\section*{Subthreshold threshold shift of a local charge packet: problems and solutions}

\subsection*{Conventions and premises for all problems}

An n-channel charge-trap test transistor has its source at $x=0$, its drain at $x=L$ and a channel of width $Z$. Source and body are held at zero potential, the gate at $V_G$ and the drain at $V_D>0$. The current $I$ is counted positive from drain to source, $q>0$ is the elementary charge, and $\ln$ is the natural logarithm. The thermal voltage is $\phi_t=k_BT/q$, and $s=n\phi_t$ with the ideality $n$.

Trapped charge above the channel changes the local threshold voltage to
\begin{equation}
V_T(x)=V_{T0}+\Delta(x).
\label{eq:local}
\end{equation}
The packet has length $w<L$ along the channel and spans the full width $Z$. Inside it $\Delta=D$, outside it $\Delta=0$, and its edges are abrupt. Trapped electrons give $D>0$.

The model rests on four premises.
\begin{enumerate}
\item Each slice of the channel responds to its own threshold. Its surface potential is $\psi(x)=\psi_0+[V_G-V_T(x)]/n$, with $\psi_0$ and $n$ the same everywhere. This relation is assumed for $V_G-V_T(x)\le -4s$, which defines the subthreshold range of the model.
\item The electrons are nondegenerate. Their sheet density is $N=N_0\exp[(\psi-V)/\phi_t]$, where $V(x)$ is the quasi-Fermi potential with $V(0)=0$ and $V(L)=V_D$.
\item The mobility $\mu$ is uniform and is not changed by the packet. The diffusion coefficient is $\mu\phi_t$.
\item The state is steady, the channel has no generation, recombination or leakage, and the trapped charge stays fixed while the transistor is read.
\end{enumerate}

\subsection*{Problem 1: One driving force for drift and diffusion (3 marks)}

Show that the sum of drift and diffusion currents is proportional to the gradient of $V$, even where the surface potential varies along the channel.

\subsubsection*{Solution}

With the current counted from drain to source, drift and diffusion add up to
\begin{equation}
I=q\mu Z\left(N\frac{d\psi}{dx}-\phi_t\frac{dN}{dx}\right).
\label{eq:dd}
\end{equation}
Premise 2 gives the density gradient
\begin{equation}
\frac{dN}{dx}=\frac{N}{\phi_t}\left(\frac{d\psi}{dx}-\frac{dV}{dx}\right).
\end{equation}
On insertion into \eqref{eq:dd} the two terms with $d\psi/dx$ cancel, and
\begin{equation}
I=q\mu ZN\frac{dV}{dx}.
\label{eq:qf}
\end{equation}
The potential step at a packet edge therefore needs no separate drift term. It enters through the local density $N$.

\subsection*{Problem 2: Current through a non-uniform channel (4 marks)}

Find the subthreshold current for an arbitrary bounded profile $\Delta(x)$.

\subsubsection*{Solution}

Premises 1 and 2 combine to
\begin{equation}
N(x)=N_*\exp\left[\frac{V_G-V_{T0}-\Delta(x)}{s}-\frac{V(x)}{\phi_t}\right],
\qquad N_*=N_0e^{\psi_0/\phi_t}.
\label{eq:density}
\end{equation}
The gate voltage and the threshold are divided by $s=n\phi_t$, because a change of gate voltage moves the surface potential by the fraction $1/n$. The quasi-Fermi potential is divided by $\phi_t$.

Insert \eqref{eq:density} into \eqref{eq:qf} and separate the variables:
\begin{equation}
I\,e^{\Delta(x)/s}\,dx
=q\mu ZN_*\,e^{(V_G-V_{T0})/s}\,e^{-V/\phi_t}\,dV.
\label{eq:separated}
\end{equation}
By premise 4 the current is the same at every $x$, so it can be taken out of the integral from source to drain. The right side contains
\begin{equation}
\int_0^{V_D}e^{-V/\phi_t}\,dV=\phi_t\left(1-e^{-V_D/\phi_t}\right).
\end{equation}
The result is
\begin{equation}
I=\frac{I_*}{M}\,e^{(V_G-V_{T0})/s},
\qquad
M=\frac1L\int_0^L e^{\Delta(x)/s}\,dx,
\label{eq:current}
\end{equation}
with the prefactor
\begin{equation}
I_*=\frac{q\mu ZN_*\phi_t}{L}\left(1-e^{-V_D/\phi_t}\right).
\end{equation}
For $\Delta=0$ the average is $M=1$. The slices of the channel act in series, and each one contributes in proportion to $e^{\Delta/s}$. Hence $M$ is the factor by which the trapped charge divides the current at fixed $V_G$ and $V_D$.

\subsection*{Problem 3: Average for an abrupt packet (3 marks)}

The packet extends from $x=a$ to $x=a+w$ within the channel. Evaluate $M$, state how it depends on $a$, and justify the use of abrupt edges as a limit of continuous ones.

\subsubsection*{Solution}

Write $p=w/L$ and $\delta=D/s$. The three sections of the channel give
\begin{equation}
M=\frac{a+w\,e^{\delta}+(L-a-w)}{L}
=1+p\left(e^{\delta}-1\right).
\label{eq:M}
\end{equation}
The position $a$ cancels. Within the premises, a packet near the source and an equal packet near the drain reduce the current by the same factor, for any $V_D>0$.

Now let $\Delta$ change monotonically between 0 and $D$ over an edge of length $\varepsilon$. In that edge the integrand $e^{\Delta/s}$ lies between 1 and $e^{\delta}$, so the edge contributes at most $\varepsilon\max(1,e^{\delta})$ to the integral. This contribution vanishes for $\varepsilon\to0$, and \eqref{eq:M} is the limit.

\subsection*{Problem 4: Constant-current threshold shift (4 marks)}

The threshold is read as the gate voltage at which the current equals a fixed criterion $I_c$. The same $V_D$ and $T$ are used before and after the packet is stored. Derive the shift $S$ of this reading. State the condition on the bias and compare the subthreshold swings.

\subsubsection*{Solution}

Solve \eqref{eq:current} for the gate voltage at $I=I_c$, first with $M=1$ and then with the packet:
\begin{equation}
V_{c0}=V_{T0}+s\ln\frac{I_c}{I_*},
\qquad
V_{c1}=V_{T0}+s\ln\frac{M I_c}{I_*}.
\end{equation}
The criterion and the prefactor cancel in the difference $S=V_{c1}-V_{c0}$. With \eqref{eq:M},
\begin{equation}
\boxed{\,S=n\phi_t\ln\left\{1+\frac wL\left[\exp\left(\frac{D}{n\phi_t}\right)-1\right]\right\}\,}
\label{eq:result}
\end{equation}

Both readings must lie in the subthreshold range of every slice. For $D>0$ the uncharged slices have the lower threshold, and the second reading has the higher gate voltage. The condition is therefore
\begin{equation}
V_{T0}-V_{c1}=(V_{T0}-V_{c0})-S\ge4s.
\label{eq:range}
\end{equation}
For $D<0$ the packet has the lower threshold and the first reading has the higher gate voltage. The condition then becomes $V_{T0}+D-V_{c0}\ge4s$, if the packet slices are to be in range at both gate voltages.

Since $M$ does not depend on $V_G$, the swing is
\begin{equation}
\frac{dV_G}{d\log_{10}I}=s\ln10
\end{equation}
with and without the packet. On a logarithmic current axis the packet shifts the subthreshold line parallel to itself.

\subsection*{Problem 5: Bounds and limiting forms (5 marks)}

Find the slope $\partial S/\partial D$. Use it to bound $S$, and derive the forms for small $|D|$ and for large positive $D$.

\subsubsection*{Solution}

Differentiation of $S=s\ln M$ at fixed $s$ and $p$ gives
\begin{equation}
r\equiv\frac{\partial S}{\partial D}=\frac{p\,e^{\delta}}{M},
\qquad
\frac{\partial^2S}{\partial D^2}=\frac{r(1-r)}{s}.
\label{eq:slope}
\end{equation}
The quantity $r$ is the packet's share of the integral $\int_0^Le^{\Delta/s}dx$. It lies between 0 and 1, equals $p$ at $D=0$, and rises with $D$ because the second derivative is positive.

For $D>0$ the slope thus lies between $p$ and 1. Integration from zero, where $S=0$, yields
\begin{equation}
\frac wL D<S<D\qquad(D>0).
\label{eq:bounds}
\end{equation}
The shift is larger than the length average of the local threshold change and smaller than the local change itself.

For $D<0$ the slope lies between 0 and $p$, so $pD<S<0$. In addition $M>1-p$, hence
\begin{equation}
S>s\ln\left(1-\frac wL\right)\qquad(D<0).
\end{equation}
A packet that lowers the threshold leaves the uncharged length $L-w$ in series, and this length limits the gain in current.

The Taylor series about $D=0$ follows from \eqref{eq:slope}:
\begin{equation}
S=pD+\frac{p(1-p)}{2s}D^2+O(D^3).
\end{equation}
For large positive $D$, take $p\,e^{\delta}$ out of $M$:
\begin{equation}
S=D-s\ln\frac Lw+s\ln\left(1+\frac{1-p}{p}e^{-D/s}\right).
\label{eq:large}
\end{equation}
The last term tends to zero for $D/s\to\infty$. The shift then follows $D$ with unit slope and a constant deficit $s\ln(L/w)$.

The packet and the uncharged slices have equal shares when $r=1/2$, that is, when $p\,e^\delta=1-p$. This happens at
\begin{equation}
D_{1/2}=s\ln\frac{L-w}{w}.
\label{eq:half}
\end{equation}
For $D>D_{1/2}$ the packet has the larger share.

The threshold shift $S$, in units of $s$, is plotted against $D/s$ for a fixed ratio $w/L=0.1$, together with the length average and the large-$D$ form without its last term. The full result starts along the length average, bends upward around the marked value $D_{1/2}=2.20\,s$, and approaches the line of unit slope from above.

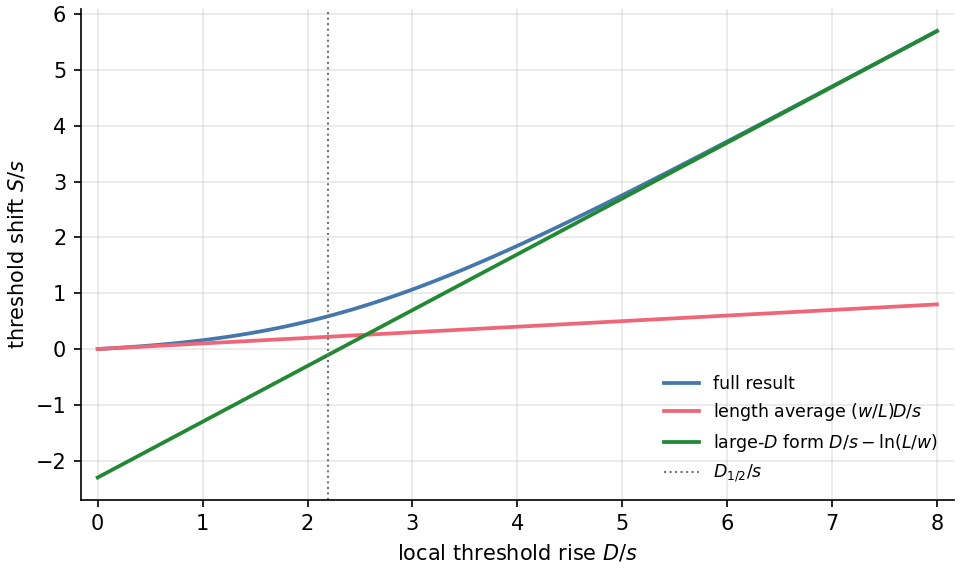

\subsection*{Problem 6: Effect of temperature (4 marks)}

Keep $D$, $n$ and $w/L$ fixed, with $0<w<L$ and $D\ne0$. Determine whether cooling raises or lowers $S$.

\subsubsection*{Solution}

Temperature enters through $s=nk_BT/q$, which rises with $T$. From $S=s\ln M$ and $\partial\ln M/\partial s=-rD/s^2$,
\begin{equation}
\frac{\partial S}{\partial s}=\ln M-r\delta.
\label{eq:ds}
\end{equation}
To find the sign, use $r=p\,e^\delta/M$ and $1-r=(1-p)/M$. They give
\begin{equation}
\ln\frac rp=\delta-\ln M,
\qquad
\ln\frac{1-r}{1-p}=-\ln M.
\end{equation}
Weight the first logarithm with $r$ and the second with $1-r$. Their sum is $r\delta-\ln M$, so
\begin{equation}
\frac{\partial S}{\partial s}
=r\ln\frac pr+(1-r)\ln\frac{1-p}{1-r}.
\end{equation}
The inequality $\ln y\le y-1$, with equality at $y=1$ alone, bounds the right side by
\begin{equation}
(p-r)+\left[(1-p)-(1-r)\right]=0.
\end{equation}
Equality would need $r=p$, which means $D=0$. For $D\ne0$ the derivative is negative, and cooling raises $S$. For $D>0$ the positive shift becomes larger. For $D<0$ the negative shift moves towards zero.

\subsection*{Problem 7: A short packet in a cold test transistor (7 marks)}

A packet of length 50~nm lies in a channel of length 500~nm at 233~K. The ideality is assumed to be 1.3, the local threshold rise is assumed to be 150~mV, and the reading without the packet is assumed to lie 250~mV below $V_{T0}$.
\begin{enumerate}
\item[(a)] Calculate the constant-current threshold shift and check the bias condition.
\item[(b)] Compare it with the length average of $\Delta$ and with the shift at 300~K. Take the same $D$ and $n$, and again place the reading without the packet 250~mV below the threshold at that temperature.
\item[(c)] Another packet of the same length gives a shift of 60~mV at 233~K, with the same ideality and the same reading without the packet. Find its local threshold rise.
\end{enumerate}

\subsubsection*{Solution}

\textbf{(a)} The voltage scales are
\begin{equation}
\phi_t=\frac{k_BT}{q}=20.1\ \text{mV},
\qquad
s=n\phi_t=26.1\ \text{mV}.
\end{equation}
With $w/L=0.100$ and $D/s=5.75$, the average in \eqref{eq:M} is
\begin{equation}
M=1+\frac wL\left(e^{D/s}-1\right)=32.2.
\end{equation}
At fixed gate voltage the packet divides the current by this factor. The threshold shift is
\begin{equation}
S=s\ln M=90.6\ \text{mV}.
\end{equation}
It amounts to 60.4\,\% of the local rise.

After the shift, the reading lies 159~mV below $V_{T0}$. Condition \eqref{eq:range} requires at least $4s=104$~mV, so both readings are in the subthreshold range of the model.

\textbf{(b)} The length average of the threshold change is
\begin{equation}
\frac wL D=15\ \text{mV},
\end{equation}
which is smaller than $S$, in agreement with \eqref{eq:bounds}. The reason is the weighting in the series integral. Equation \eqref{eq:half} gives $D_{1/2}=57.4$~mV, and the assumed $D$ exceeds it. The packet's share of the integral is $r=0.972$, although it covers the fraction $0.100$ of the length.

At 300~K the scale is $s=33.6$~mV, and \eqref{eq:result} gives
\begin{equation}
S(300\ \text{K})=75.9\ \text{mV}.
\end{equation}
The bias condition holds here too: the shifted reading lies 174~mV below threshold, and $4s=134$~mV is required. The shift at 233~K is larger by 14.7~mV, with the sign found in Problem 6.

\textbf{(c)} Solve \eqref{eq:result} for the local rise:
\begin{equation}
D=s\ln\left[1+\frac Lw\left(e^{S/s}-1\right)\right].
\label{eq:inverse}
\end{equation}
For the stated shift this yields
\begin{equation}
D=118\ \text{mV}.
\end{equation}
The shifted reading lies 190~mV below $V_{T0}$, which again satisfies \eqref{eq:range}. Within the model, a shift of 60~mV in the whole transistor thus corresponds to a local rise of 118~mV under the packet.